Student: Why should one rigid molecule need three correlation times?

Lecturer: Take a symmetric top diffusing in an isotropic fluid, with rotational coefficients D∥ about its axis and D⊥ across it. Rank-2 modes with axial projection ±k decay at rates

1/τₖ = 6D⊥ + k²(D∥ − D⊥), k = 0, 1, 2.

For a unit interaction vector u fixed at angle θ to the axis, the spherical-harmonic addition theorem gives weights summing to one:

A₀ = (3cos²θ − 1)²/4, A₁ = 3sin²θ cos²θ, A₂ = (3/4)sin⁴θ.

The cosine transform of ⟨P₂(u(0)·u(t))⟩ = ΣAₖexp(−t/τₖ) over t ≥ 0 is Woessner's spectral density,

J(ω) = ΣAₖτₖ/(1 + ω²τₖ²).

Student: Four variables, then.

Lecturer: Three after scaling. J is a time, so divide by τ₀ = 1/(6D⊥). With x = ωτ₀, ρ = D∥/D⊥ and λₖ = 1 + k²(ρ − 1)/6,

j = J/τ₀ = ΣAₖλₖ/(λₖ² + x²).

Each term halves at its crossover x = λₖ. Far below all crossovers, the geometric series gives

j ≈ j₀ − x²ΣAₖ/λₖ³,

j₀ = A₀ + 6A₁/(5 + ρ) + 3A₂/(1 + 2ρ).

Far above them, using A₁ + 4A₂ = 3sin²θ,

j ≈ [1 + (ρ − 1)sin²θ/2]/x² − ΣAₖλₖ³/x⁴.

Student: Surely fast axial spinning sends j₀ to zero.

Lecturer: Only at the magic angle, where A₀ vanishes. Expand j₀:

ρ ≪ 1/2: j₀ ≈ A₀ + 6A₁/5 + 3A₂ − 6ρ(A₁/25 + A₂).

ρ near 1: j₀ ≈ 1 − (ρ − 1)sin²θ/2.

ρ ≫ 5: j₀ ≈ A₀ + (6A₁ + 3A₂/2)/ρ.

That last correction equals the plateau A₀ at ρ* = (6A₁ + 3A₂/2)/A₀.

Student: And if I misjudge the angle?

Lecturer: At either extreme the error is quadratic. For small θ, in radians,

j₀ ≈ 1 − 3θ²(ρ − 1)/(ρ + 5),

and for θ = π/2 − δ with small δ,

j₀ ≈ 1/4 + 3/(4λ₂) + (3δ²/2)(2/λ₁ − 1 − 1/λ₂).

Student: But I measure ¹³C T₁, not j.

Lecturer: Model biphenyl as a rigid top with assumed equal C–H bonds at θ = 0 (para), π/3 (meta) and 2π/3 (ortho). Let each carbon relax solely through dipolar coupling d, in rad/s, to its own saturated proton. For dτₖ ≪ 1, Solomon's equation gives

1/T₁ = (d²/10)[J(ωH − ωC) + 3J(ωC) + 6J(ωH + ωC)].

When every frequency satisfies x ≪ λₖ, this becomes d²τ₀j₀. Para has j₀ = 1, so T₁(ortho)/T₁(para) = 1/j₀.

Student: Can't I distinguish ortho from meta?

Lecturer: Not in this model: they share cos²θ, hence the weights 1/64, 9/16 and 27/64. The ratio tends to 64 at large ρ, but slowly, since ρ* = 256.5.

Assume D⊥ = 10¹⁰ s⁻¹, ρ = 3, d/2π = 20 kHz, and Larmor frequencies ωC/2π = 100 MHz and ωH/2π = 400 MHz. Then τ₀ = 16.7 ps and the largest x is 0.0524. The model gives T₁ = 3.81 s for para and 6.15 s for ortho and meta. Their ratio is 1.616, against 1/j₀ = 1.617.

Student: So para relaxes fastest, whatever the tumbling rate?

Lecturer: No. Slow the tumbling at fixed ρ, and the T₁ values cross at ωCτ₀ = 1.07, or τ₀ = 1.70 ns. For 1/ωC ≪ τₖ ≪ 1/d, the large-x expansion makes the ratio approach 1/[1 + 3(ρ − 1)/8] = 0.571. Para then relaxes slowest.

The tumbling time τ₀ is varied in the plot, which shows T₁(ortho)/T₁(para) from the full spectral density for ρ = 2, 3 and 6, with the Larmor frequencies held at 100 and 400 MHz. For our ρ = 3, the ratio falls from its fast-tumbling plateau of 1.617, passes through one at 1.70 ns and levels off at 0.571. The larger ρ is, the farther both plateaus lie from one.

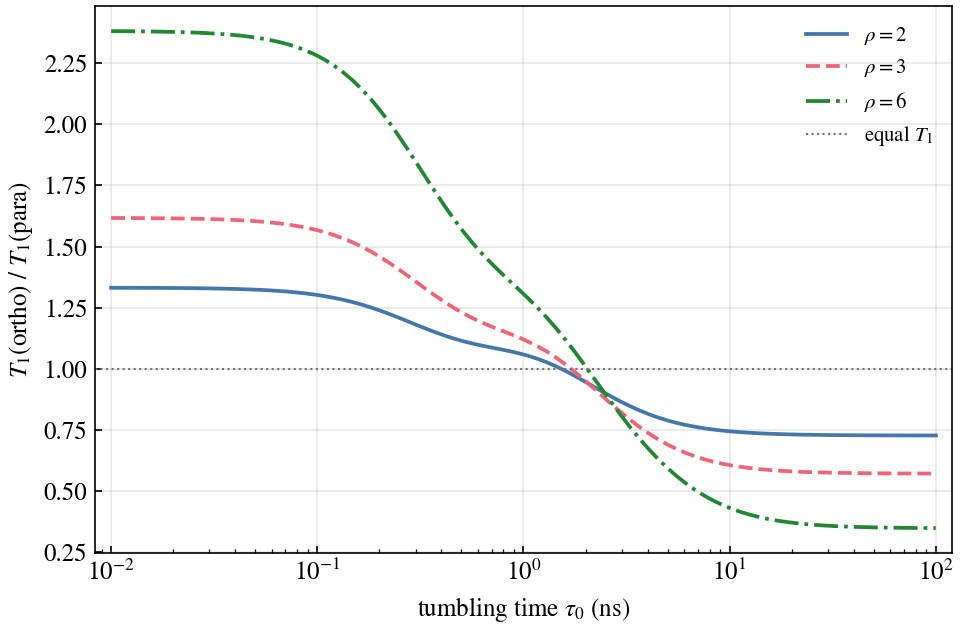

